Dear colleague,

The temperature at which the conductance of a boron-doped diamond channel peaks ties the acceptor ionisation energy $E_a$ to the exponent $s$ of the mobility law. For known doping, conducting thickness and ratio $N_V/g$ of the effective valence-band density of states to the acceptor degeneracy factor, that temperature and two conductance readings yield $E_a$, $s$ and the mobility. I derive the relation below, invert it for one set of data, and follow each error through to the result.

### The device and the readings

Take a diamond MESFET whose p-type layer has thickness $b$ = 500 nm and acceptor density $N_A$ = 1.0 × 10¹⁷ cm$^{-3}$. The compensation is 1 percent, so the donor density is $N_D$ = 1.0 × 10¹⁵ cm$^{-3}$. By $G$ I mean the sheet conductance of the undepleted channel. It is the drain conductance at vanishing drain bias, with contact and access resistances removed, multiplied by gate length over gate width.

The readings were made for this exercise. I computed them from the model below, with parameters that I hold back until the end, and rounded the conductances to the digits shown and the peak temperature to the nearest 10 K.

| Quantity | Reading | Standard deviation |
|---|---|---|
| $G_1$ at $T_1$ = 300 K | 2.38 µS | 1 % |
| $G_2$ at $T_2$ = 400 K | 15.3 µS | 1 % |
| Temperature $T_m$ of the maximum | 690 K | 10 K |
| $G_3$ at $T_3$ = 850 K, kept for a check | 34.9 µS | 1 % |

I take the four errors as independent and the set temperatures $T_1$, $T_2$, $T_3$ as free of error.

### The model

Let $q$ be the elementary charge and $k$ Boltzmann's constant. My premises are these.

1. Holes obey Boltzmann statistics in a band with effective density of states $N_V=2\,(m^*kT/2\pi\hbar^2)^{3/2}$. Electrons are left out of the charge balance.
2. Boron gives a single level of degeneracy factor $g$ at an energy $E_a>0$ above the valence band edge. The donors are fully ionised, the doping is uniform, and $E_a$, $g$ and $m^*$ are independent of temperature.
3. The mobility is $\mu=\mu_1(T/T_1)^{-s}$, with constant $s>0$.
4. The gate depletes the layer abruptly, and you set its bias so that the band bending $\phi$ is the same at each temperature.

I assume $m^*$ = 0.9 electron masses, $g$ = 4 and $\phi$ = 2 V. The numbers that follow therefore belong to this model and are not measured properties of diamond.

All acceptors in the depleted region are ionised, so its width is

$$w=\sqrt{\frac{2\varepsilon_r\varepsilon_0\phi}{q\,(N_A-N_D)}}.$$

I hold $\varepsilon_r$ at 5.7, the compiled room-temperature value (Ioffe Institute). Then $w$ = 113 nm, and the conducting thickness $d=b-w$ = 387 nm is independent of temperature. With hole density $p$,

$$G=q\,d\,\mu_1\,p(T)\,(T/T_1)^{-s}. \tag{1}$$

Measure the Fermi level $E_F$ upward from the valence band edge. Then $p=N_Ve^{-E_F/kT}$, and the density of ionised acceptors is $N_A/[1+g\,e^{(E_a-E_F)/kT}]$. Neutrality sets this density equal to $p+N_D$. Eliminating $E_F$ gives the ionisation equation

$$\frac{p\,(p+N_D)}{N_A-N_D-p}=K,\qquad K=\frac{N_V}{g}\,e^{-E_a/kT}, \tag{2}$$

whose positive root is

$$p=\frac{2(N_A-N_D)K}{N_D+K+\sqrt{(N_D+K)^2+4(N_A-N_D)K}}. \tag{3}$$

### The condition for the maximum

Take the logarithm of (2). The derivative of its left side with respect to $\ln p$ is

$$D=1+\frac{p}{p+N_D}+\frac{p}{N_A-N_D-p}.$$

The derivative of its right side with respect to $\ln T$ is $3/2+E_a/kT$. The logarithmic slope of the hole density is therefore

$$\eta\equiv\frac{\partial\ln p}{\partial\ln T}=\frac{3/2+E_a/kT}{D}. \tag{4}$$

By (1), $\partial\ln G/\partial\ln T=\eta-s$. The conductance is stationary at the temperature $T_m$ for which

$$\boxed{\,s=\frac{3/2+E_a/kT_m}{1+\dfrac{p_m}{p_m+N_D}+\dfrac{p_m}{N_A-N_D-p_m}}\,} \tag{5}$$

Here and below, a subscript 1, 2, 3 or $m$ marks a value at the corresponding temperature.

To see what kind of stationary point this is, differentiate once more. Since $0<p<N_A-N_D$,

$$C\equiv\frac{dD}{d\ln p}=\frac{pN_D}{(p+N_D)^2}+\frac{p\,(N_A-N_D)}{(N_A-N_D-p)^2}>0.$$

With $\partial D/\partial\ln T=C\eta$, equation (4) gives

$$\kappa\equiv-\frac{\partial\eta}{\partial\ln T}=\frac{E_a/kT+\eta^2C}{D}>0. \tag{6}$$

Thus $\eta$ falls steadily with temperature. As $T\to0$, $p\to0$ and $D\to1$, so $\eta\to\infty$. As $T\to\infty$, $p\to N_A-N_D$ and $D\to\infty$, so $\eta\to0$. For each $s>0$ the model therefore has one stationary point, and it is a maximum. From now on $\kappa$ denotes the value at $T_m$, where $\eta=s$.

We also need the dependence on $E_a$. At fixed temperature, (2) gives

$$\frac{\partial\ln p}{\partial E_a}=-a,\qquad a\equiv\frac{1}{kTD}.$$

In (4), $E_a$ enters the numerator directly and the denominator through $p$, with $\partial D/\partial E_a=-aC$. At the peak the two contributions add to

$$B\equiv\frac{\partial\eta}{\partial E_a}=a_m\left(1+\frac{sC_m}{D_m}\right).$$

Small changes that preserve (5) then obey

$$\delta s=B\,\delta E_a-\kappa\,\delta\ln T_m. \tag{7}$$

Both $B$ and $\kappa$ are positive. A deeper acceptor moves the peak to a higher temperature, and a steeper mobility law moves it to a lower one.

### Inverting the readings

The ratio of the two conductances is free of $d$ and $\mu_1$. With $y=\ln(G_2/G_1)$ and $\ell=\ln(T_2/T_1)$, equation (1) gives

$$y=\ln(p_2/p_1)-s\,\ell.$$

Substituting $s=\eta_m$ from (5) leaves one equation for $E_a$:

$$y=F(E_a)\equiv\ln(p_2/p_1)-\ell\,\eta_m, \tag{8}$$

where each $p$ is given by (3). Your readings give $y$ = 1.861 and $\ell$ = 0.2877. At a trial energy of 0.30 eV, $F$ = 1.309, and at 0.45 eV, $F$ = 3.018. These values bracket $y$, and solving (8) between them gives $E_a$ = 369.5 meV. The state of the channel is then as follows.

| $T$ (K) | $p$ (cm$^{-3}$) | $D$ | $a$ (eV$^{-1}$) |
|---|---|---|---|
| 300 | 2.60 × 10¹⁴ | 1.209 | 31.99 |
| 400 | 3.70 × 10¹⁵ | 1.826 | 15.89 |
| 690 | 4.46 × 10¹⁶ | 2.798 | 6.01 |

At the peak the numerator of (5) is 7.715, so $s$ = 2.76. Equation (1) at $T_1$ gives $\mu_1=G_1/(q\,d\,p_1)$ = 1480 cm²/(V s). The maximum conductance is 41.0 µS, reached when 46 percent of the acceptors are ionised.

Solving (8) selects, from all the curves (1) through $G_1$ and $G_2$, the one that peaks at $T_m$ = 690 K. The figure shows it beside the curves for $E_a$ lower and higher by 10 meV, with the same doping and $N_V/g$, and with $s$ and $\mu_1$ refitted to those two readings. The three nearly coincide between $T_1$ and $T_2$ but peak at different temperatures: the deeper acceptor needs a steeper mobility law, and the net effect is an earlier maximum.

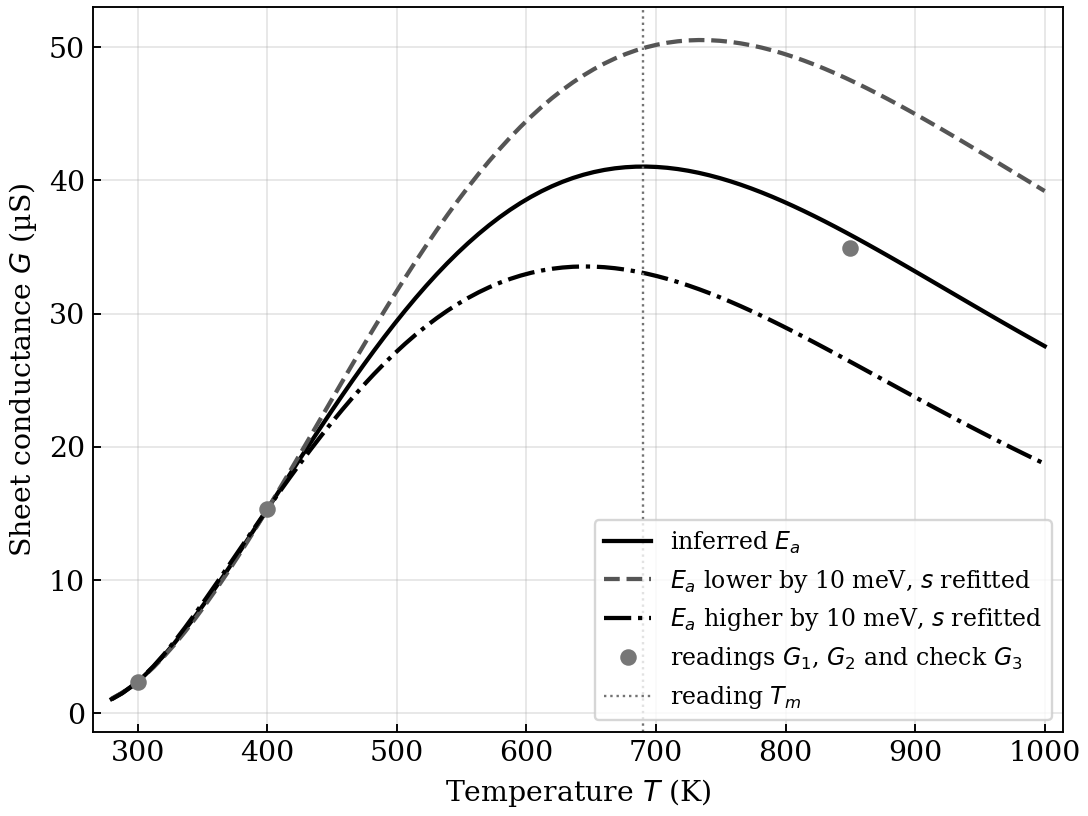

For the errors we need $C_m$ = 1.51, $\kappa$ = 6.33 and $B$ = 15.0 eV$^{-1}$. By (7), the peak moves by 1.63 K per meV of $E_a$ at fixed $s$, and $\partial T_m/\partial s$ = −109 K at fixed $E_a$.

### How the errors of the readings carry through

I work to first order. Write the errors as $x_1=\delta\ln G_1$, $x_2=\delta\ln G_2$ and $z=\delta\ln T_m$, so that $\delta y=x_2-x_1$. Varying the expression for $y$ gives

$$\delta y=A\,\delta E_a-\ell\,\delta s,\qquad A=a_1-a_2.$$

Solving this together with (7),

$$\delta E_a=\frac{\delta y-\ell\kappa z}{\Delta},\qquad \delta s=\frac{B\,\delta y-A\kappa z}{\Delta},\qquad \Delta=A-\ell B. \tag{9}$$

Here $A$ = 16.1 eV$^{-1}$ and $\Delta$ = 11.8 eV$^{-1}$. The determinant $\Delta$ is also the slope $dF/dE_a$ at the root. It is not zero, so the solution is locally unique.

Let $\sigma_G$ be the relative standard deviation of a conductance reading and $\sigma_z$ = 0.0145 that of $T_m$. The variance of $\delta y$ is $2\sigma_G^2$, and (9) gives

$$\sigma_E^2=\frac{2\sigma_G^2+\ell^2\kappa^2\sigma_z^2}{\Delta^2},\qquad \sigma_s^2=\frac{2B^2\sigma_G^2+A^2\kappa^2\sigma_z^2}{\Delta^2},$$

$$\operatorname{cov}(E_a,s)=\frac{2B\sigma_G^2+\ell A\kappa^2\sigma_z^2}{\Delta^2}.$$

The mobility inherits the error of $p_1$, so $\delta\ln\mu_1=x_1+a_1\,\delta E_a$. The reading $G_1$ enters both terms. Collecting the independent errors, with $r=a_1/\Delta$, the relative variance is

$$\sigma_\mu^2=\left[(1-r)^2+r^2\right]\sigma_G^2+r^2\ell^2\kappa^2\sigma_z^2.$$

| Parameter | Inferred value | Standard deviation |
|---|---|---|
| $E_a$ | 369.5 meV | 2.5 meV |
| $s$ | 2.76 | 0.13 |
| $\mu_1$ | 1480 cm²/(V s) | 7.8 % |

The correlation coefficient of $E_a$ and $s$ is 0.94, because by (9) each error in the data moves both in the same direction. The peak temperature supplies 78 percent of the variance of $E_a$ and 98 percent of that of $s$. It is therefore the reading to improve first.

To second order in $\ln(T/T_m)$, equation (6) makes the peak a parabola:

$$\ln G=\ln G_m-\tfrac12\kappa\,\ln^2(T/T_m).$$

On this parabola $\ln G$ stays within $\sigma_G$ of its maximum for $|\ln(T/T_m)|<\sqrt{2\sigma_G/\kappa}$, or about 39 K on either side. You can locate the peak more closely from its flanks. Two further readings $G_\pm$ at temperatures $T_ce^{\pm h}$, around a trial centre $T_c$, give

$$\ln T_m=\ln T_c+\frac{\ln(G_+/G_-)}{2\kappa h},\qquad \sigma_z=\frac{\sigma_G}{\sqrt2\,\kappa h},$$

with $\kappa$ treated as known. In this approximation the stated 10 K corresponds to $h$ = 0.077, that is, to readings near 639 K and 745 K.

### How errors in the fixed parameters carry through

An error in $d$ leaves (8) unchanged and shifts the mobility by $\delta\ln\mu_1=-\delta\ln d$. The densities in (2) do affect $E_a$ and $s$. Let $\theta$ stand for $N_A$, for $N_D$, or for the temperature-independent factor in $N_V/g$, each varied with the other two held fixed. Differentiating (2) at fixed $T$ and $E_a$ gives $v\equiv\partial\ln p/\partial\ln\theta$ in the three cases:

$$v_A=\frac{N_A}{D\,(N_A-N_D-p)},\qquad v_D=-\frac{N_D}{D}\left(\frac{1}{p+N_D}+\frac{1}{N_A-N_D-p}\right),\qquad v_V=\frac1D.$$

Each $v$ depends on temperature through $p$ alone. Exchanging the order of differentiation gives $\partial\eta/\partial\ln\theta=\eta\,v'$, where $v'=dv/d\ln p$. The right side of (7) thus gains the term $s\,v'_m\,\delta\ln\theta$, and $\delta y$ gains $(v_2-v_1)\,\delta\ln\theta$. With the readings held fixed, $\delta y=z=0$, and

$$\frac{\partial E_a}{\partial\ln\theta}=-\frac{v_2-v_1-\ell s\,v'_m}{\Delta},\qquad \frac{\partial s}{\partial\ln\theta}=B\,\frac{\partial E_a}{\partial\ln\theta}+s\,v'_m. \tag{10}$$

Raising the value used in the inversion by $\delta\ln\theta$ = 0.1 gives these first-order shifts.

| $\theta$ | Shift of $E_a$ (meV) | Shift of $s$ |
|---|---|---|
| $N_A$ | 3.46 | 0.102 |
| $N_D$ | -4.53 | -0.065 |
| $N_V/g$ | 1.07 | -0.037 |

Each column sums to zero before rounding, because $v_A+v_D+v_V=1$. Scaling all three densities together scales $p$ by the same factor at every temperature, which changes neither $y$ nor $T_m$.

For equal relative errors, $N_A$ has the largest effect on $s$ and $N_D$ the largest on $E_a$. The donors act mainly through the coldest reading: $v_D$ is −0.66 at $T_1$, −0.12 at $T_2$ and −0.014 at $T_m$. If the donors are to add no more to the error of $E_a$ than the readings do, you need $N_D$ to within 5.6 percent of its value.

### The check and the hidden parameters

The reading $G_3$ played no part in the inversion. With $\ell_3=\ln(T_3/T_1)$, equation (1) predicts

$$\ln G_3=\ln G_1+\ln(p_3/p_1)-s\,\ell_3.$$

Its error is $x_1+A_3\,\delta E_a-\ell_3\,\delta s$, where $A_3=a_1-a_3$. Inserting (9),

$$\delta\ln G_3=(1-\alpha)\,x_1+\alpha\,x_2+\beta z,\qquad \alpha=\frac{A_3-\ell_3B}{\Delta},\qquad \beta=\frac{\kappa\,(\ell_3A-\ell A_3)}{\Delta}.$$

Here $\alpha$ = 1.12 and $\beta$ = 4.55. The prediction is 35.9 µS, with a standard deviation of 6.7 percent from the three readings used. Your reading of 34.9 µS, taken on the falling side of the peak, lies within that margin.

I generated the data from the assumed values $E_a$ = 370 meV, $s$ = 2.8 and $\mu_1$ = 1500 cm²/(V s), for which (5) puts the peak at 686.2 K. Each inferred parameter lies within one standard deviation of its generating value. The rounding of the data introduced the errors $\delta y$ = 0.0046 and $z$ = 0.0056. For these, (9) predicts $\delta E_a$ = −0.47 meV and $\delta s$ = −0.042, and the inferred values differ from the generating ones by −0.47 meV and −0.042.